# Turnover temperature for electrothermal negative resistance

A resistor whose resistance falls on heating can reach a voltage maximum: beyond a certain temperature, more current flows at less voltage. For a thermally activated resistance with linear cooling, the temperature of this turnover is

$$T^*=\frac{E_a}{2k}\left[1-\sqrt{1-\frac{4kT_0}{E_a}}\,\right],\qquad E_a>4kT_0 .$$

Here $E_a$ is the activation energy, $k$ the Boltzmann constant and $T_0$ the ambient temperature. The derivation below also gives the turnover voltage, its shift with ambient temperature, the differential resistance and the load that stabilises the negative branch.

## 1. Premises and conventions

All temperatures are absolute. Voltage $V$ and current $I$ are counted as non-negative. The model rests on four premises.

1. **One temperature.** The switching volume is a lumped element with a single temperature $T\ge T_0$.
2. **Activated resistance.** At fixed temperature the element is ohmic, $V=IR(T)$, with
$$R(T)=R_0\,e^{\theta/T},\qquad \theta=\frac{E_a}{k}>0,\qquad R_0>0. \tag{1}$$
The parameter $\theta$ is the activation energy expressed as a temperature.
3. **Linear cooling.** The element loses the heat flow $G(T-T_0)$, with a constant thermal conductance $G>0$.
4. **Thermal storage.** The element has a constant heat capacity $C>0$. The circuit stores no electrical energy, so voltage and current follow the temperature at once.

Energy conservation then reads

$$C\frac{dT}{dt}=VI-G(T-T_0). \tag{2}$$

The mathematics is first done for all $T\ge T_0$. Section 4 then restricts it to a finite temperature range in which the resistance law is taken to hold.

## 2. The steady-state curve

In the steady state the left side of (2) vanishes, and the electrical power equals the heat loss:

$$VI=G(T-T_0). \tag{3}$$

Ohm's law gives $VI=V^2/R$ and also $VI=I^2R$. Inserting each form into (3), together with (1), yields

$$V^2=R_0G\,(T-T_0)\,e^{\theta/T}, \tag{4}$$

$$I^2=\frac{G}{R_0}\,(T-T_0)\,e^{-\theta/T}. \tag{5}$$

These two equations describe the current–voltage curve with the temperature as parameter. At $T=T_0$ both voltage and current are zero.

For $T>T_0$ the logarithm of (5) can be differentiated:

$$\frac{d\ln I^2}{dT}=\frac{1}{T-T_0}+\frac{\theta}{T^2}>0. \tag{6}$$

The current therefore rises strictly with temperature. It starts from zero and grows without bound as $T\to\infty$, because the exponential in (5) tends to one while $T-T_0$ grows. Each current thus belongs to one temperature, and the voltage is a single-valued function of the current. A voltage maximum along the temperature axis is also a voltage maximum along the current axis.

## 3. The stationary points of the voltage

The logarithm of (4) gives

$$\frac{d\ln V^2}{dT}=\frac{1}{T-T_0}-\frac{\theta}{T^2}. \tag{7}$$

The two terms compete. The first is the relative growth of the heat flow, which demands more power at a higher temperature. The second is the relative fall of the resistance, which lets a given voltage deliver more power. On a common denominator,

$$\frac{d\ln V^2}{dT}=\frac{q(T)}{T^2(T-T_0)},\qquad q(T)=T^2-\theta T+\theta T_0. \tag{8}$$

The denominator is positive for $T>T_0$. The sign of the slope is therefore the sign of the quadratic $q$. Its roots are

$$T_\pm=\frac{\theta}{2}\left[1\pm\sqrt{1-\frac{4T_0}{\theta}}\,\right]. \tag{9}$$

Three cases follow from the discriminant.

**Case $\theta<4T_0$.** The quadratic has no real root and is positive everywhere. The voltage rises strictly with temperature, and there is no turnover.

**Case $\theta=4T_0$.** Now $q(T)=(T-2T_0)^2$. The slope vanishes at $T=2T_0$ but is positive on both sides. The curve has a horizontal tangent there, without a maximum.

**Case $\theta>4T_0$.** There are two distinct real roots. To locate them, evaluate $q$ at two temperatures:

$$q(T_0)=T_0^2>0,\qquad q(2T_0)=T_0(4T_0-\theta)<0. \tag{10}$$

The quadratic opens upward, so $q$ is negative between its roots and positive outside them. The sign change in (10) places one root between $T_0$ and $2T_0$; the other lies above $2T_0$:

$$T_0<T_-<2T_0<T_+. \tag{11}$$

As the temperature rises, the slope of the voltage is positive up to $T_-$, negative between $T_-$ and $T_+$, and positive again above $T_+$. Hence $T_-$ is a local maximum of the voltage and $T_+$ a local minimum. The turnover temperature is the lower root, $T^*=T_-$. With $\theta=E_a/k$ this is the formula stated at the start, and the condition $\theta>4T_0$ becomes $E_a>4kT_0$.

Below the threshold, at $\theta=3T_0$, the voltage rises throughout, whereas above it, at $\theta=6T_0$, the voltage passes through a maximum at $T_-$ and a minimum at $T_+$; the limiting case $\theta=4T_0$ only levels off at $T=2T_0$. The curves show the steady-state voltage (4) in units of $\sqrt{R_0GT_0}$ against $T/T_0$, with $R_0$, $G$ and $T_0$ held fixed.

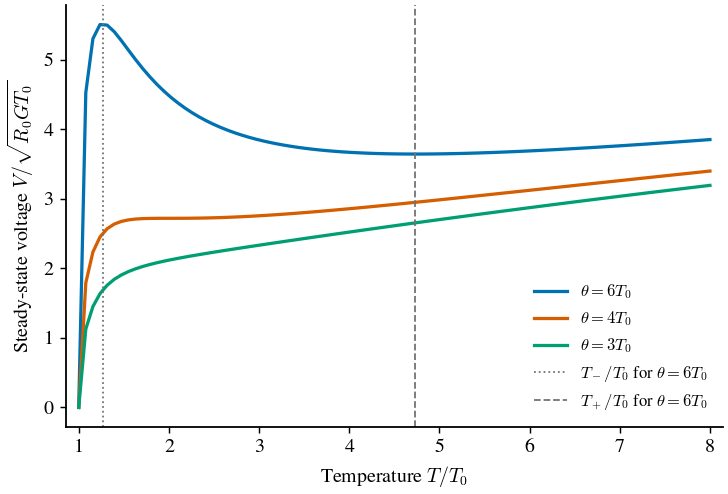

## 4. What the formula implies

**A second form.** Multiplying and dividing (9), with the minus sign, by $1+\sqrt{1-4T_0/\theta}$ gives

$$T^*=\frac{2T_0}{1+\sqrt{1-4T_0/\theta}}. \tag{12}$$

This form avoids the subtraction of two nearly equal numbers when $\theta\gg T_0$. It also shows that, at fixed ambient temperature, a larger activation energy lowers $T^*$. In the limit $\theta/T_0\to\infty$ the turnover temperature tends to $T_0$.

**The temperature rise.** Setting $q(T^*)=0$ and rearranging gives

$$T^*-T_0=\frac{T^{*2}}{\theta}=\frac{kT^{*2}}{E_a}. \tag{13}$$

Since $T_0<T^*<2T_0$, the rise is bounded on both sides:

$$\frac{kT_0^2}{E_a}<T^*-T_0<\frac{4kT_0^2}{E_a}. \tag{14}$$

**Independence of size factors.** Neither $R_0$ nor $G$ appears in $T^*$. A change of electrode area or film thickness that alters these two factors, while $E_a$ and $T_0$ stay fixed, leaves the turnover temperature unchanged.

**A finite validity range.** Suppose the resistance law (1) is taken to hold from $T_0$ up to a temperature $T_m$. The turnover lies inside this range if $T^*<T_m$. If in addition $T_m\le T_+$, the voltage falls from $T^*$ all the way to $T_m$, and the turnover voltage is the largest steady-state voltage within the range.

## 5. Turnover voltage and current

Let $R_a=R(T_0)$ be the resistance at ambient temperature. From (1),

$$\frac{R(T^*)}{R_a}=\exp\left(\frac{\theta}{T^*}-\frac{\theta}{T_0}\right)=\exp\left(-\frac{\theta(T^*-T_0)}{T_0T^*}\right).$$

Equation (13) replaces $\theta(T^*-T_0)$ by $T^{*2}$, which leaves

$$R(T^*)=R_a\,e^{-T^*/T_0}. \tag{15}$$

By (11) the exponent lies between $-2$ and $-1$. At the turnover the resistance has therefore dropped to a fraction between $e^{-2}$ and $e^{-1}$ of its ambient value, whatever the activation energy above the threshold.

The power at the turnover is $P^*=G(T^*-T_0)=GT^{*2}/\theta$. With $V^{*2}=R(T^*)P^*$ and $I^{*2}=P^*/R(T^*)$,

$$V^*=T^*\sqrt{\frac{R_aG}{\theta}}\;e^{-T^*/(2T_0)}, \tag{16}$$

$$I^*=T^*\sqrt{\frac{G}{R_a\theta}}\;e^{T^*/(2T_0)}. \tag{17}$$

**Shift with ambient temperature.** Keep $R_0$, $\theta$ and $G$ fixed and change $T_0$. The logarithm of (4) at the turnover is

$$\ln V^{*2}=\ln(R_0G)+\ln(T^*-T_0)+\frac{\theta}{T^*}.$$

A change of $T_0$ acts directly, through the term $T^*-T_0$, and indirectly, through $T^*$. The indirect part vanishes, because the derivative with respect to temperature is zero at the turnover. The direct part gives

$$\frac{d\ln V^{*2}}{dT_0}=-\frac{1}{T^*-T_0}
\quad\Longrightarrow\quad
\frac{dV^*}{dT_0}=-\frac{V^*}{2(T^*-T_0)}. \tag{18}$$

The turnover voltage falls as the surroundings become warmer. Its relative change per kelvin is half the reciprocal of the temperature rise at the turnover.

## 6. Differential resistance

Define the dimensionless feedback strength

$$s(T)=\frac{\theta(T-T_0)}{T^2}. \tag{19}$$

With it, (7) and (6) become

$$\frac{d\ln V^2}{dT}=\frac{1-s}{T-T_0},\qquad \frac{d\ln I^2}{dT}=\frac{1+s}{T-T_0}.$$

Dividing the first by the second gives $d\ln V/d\ln I$. Multiplication by $V/I=R$ then yields

$$\frac{dV}{dI}=R(T)\,\frac{1-s(T)}{1+s(T)}. \tag{20}$$

The denominator is positive. The differential resistance is negative precisely when $s>1$, which is the same as $q(T)<0$, or $T^*<T<T_+$.

The threshold $E_a>4kT_0$ can now be read from the feedback strength. Its derivative is

$$\frac{ds}{dT}=\frac{\theta(2T_0-T)}{T^3}.$$

Thus $s$ rises up to $T=2T_0$ and falls beyond it. Its largest value is $s(2T_0)=\theta/(4T_0)=E_a/(4kT_0)$. A negative differential resistance requires this value to exceed one.

## 7. Switching and the role of the load

Connect the element to a source of constant voltage $V_s$ through a series resistor $R_L\ge0$. The current is $V_s/(R+R_L)$, so the power in the element is

$$P(T)=\frac{V_s^2R(T)}{[R(T)+R_L]^2}. \tag{21}$$

Let $\delta$ be a small deviation from a steady temperature $T$. Linearising (2) gives

$$\frac{d\delta}{dt}=\lambda\,\delta,\qquad \lambda=\frac{1}{C}\left(\frac{dP}{dT}-G\right).$$

The steady state is stable if $\lambda<0$ and unstable if $\lambda>0$. The logarithmic derivative of (21) is

$$\frac{1}{P}\frac{dP}{dT}=\frac{1}{R}\frac{dR}{dT}-\frac{2}{R+R_L}\frac{dR}{dT}
=\frac{1}{R}\frac{dR}{dT}\,\frac{R_L-R}{R_L+R}.$$

From (1), $(1/R)\,dR/dT=-\theta/T^2$. In the steady state, $P=G(T-T_0)$. Together with (19),

$$\lambda=\frac{G}{C}\left[s\,\frac{R-R_L}{R+R_L}-1\right]. \tag{22}$$

**Voltage source.** For $R_L=0$ this reduces to $\lambda=G(s-1)/C$. Steady states below $T^*$ are stable, and those between $T^*$ and $T_+$ are unstable. The voltage maximum is therefore the stability limit under direct voltage drive.

Above the maximum, the element switches. Let the validity range satisfy $T^*<T_m\le T_+$, and apply a constant $V>V^*$. Write $V_{ss}(T)$ for the steady-state voltage (4). The net heating power is

$$\frac{V^2}{R(T)}-G(T-T_0)=\frac{V^2-V_{ss}^2(T)}{R(T)}>0,$$

since $V_{ss}(T)\le V^*<V$ throughout the range. This continuous function has a positive minimum on the closed interval from $T_0$ to $T_m$. The temperature therefore reaches $T_m$ in a finite time, and no steady state stops it on the way.

**Series load.** Multiplying the condition $\lambda<0$ by the positive quantity $R+R_L$ gives $s(R-R_L)<R+R_L$. Collecting the terms in $R_L$,

$$R_L>R\,\frac{s-1}{s+1}=-\frac{dV}{dI}. \tag{23}$$

A point on the negative branch is stable when the load resistance exceeds the magnitude of the negative differential resistance. This criterion uses premise 4, a circuit without electrical storage.

## 8. Numerical illustration: a model NbO₂ threshold switch

Consider a model of an NbO₂ threshold switch at an ambient temperature of $T_0=$ 300 K. Its parameters are assumed: an activation energy $E_a=$ 0.25 eV, an ambient resistance $R_a=$ 10 kΩ, a thermal conductance $G=$ 0.01 mW/K, and a resistance law that holds up to $T_m=$ 500 K. The results belong to this model and are not material data for NbO₂.

**Threshold.** The required activation energy is $4kT_0=$ 103 meV. The assumed value is larger, so a turnover exists.

**Turnover temperature.** The activation temperature is $\theta=E_a/k=$ 2901 K, and $4T_0/\theta=$ 0.4136. The square root in (9) equals 0.7657. This gives

$T^*=$ 339.8 K,

a rise of 39.8 K above ambient. The lower bound in (14) is 31.0 K. The upper root is $T_+=$ 2561 K, which lies above $T_m$. The turnover voltage is therefore the largest steady-state voltage in the assumed range.

**Electrical values.** Equations (15) to (17) give the turnover column below. The second column is a point on the negative branch, at a chosen temperature of 400 K, from (4), (5) and (20).

| Quantity | At turnover | On the negative branch |
|---|---|---|
| Temperature (K) | 339.8 | 400 |
| Resistance (kΩ) | 3.22 | 0.891 |
| Power (mW) | 0.398 | 1 |
| Voltage (V) | 1.13 | 0.944 |
| Current (mA) | 0.351 | 1.06 |
| Differential resistance (Ω) | 0 | −258 |

The hotter point carries more current at less voltage. By (23), a series resistor above 258 Ω stabilises it.

**Ambient shift.** Equation (18) gives $dV^*/dT_0=$ −14.2 mV/K at fixed $R_0$, $E_a$ and $G$. In this model, warmer surroundings lower the voltage at which the switch leaves its high-resistance branch.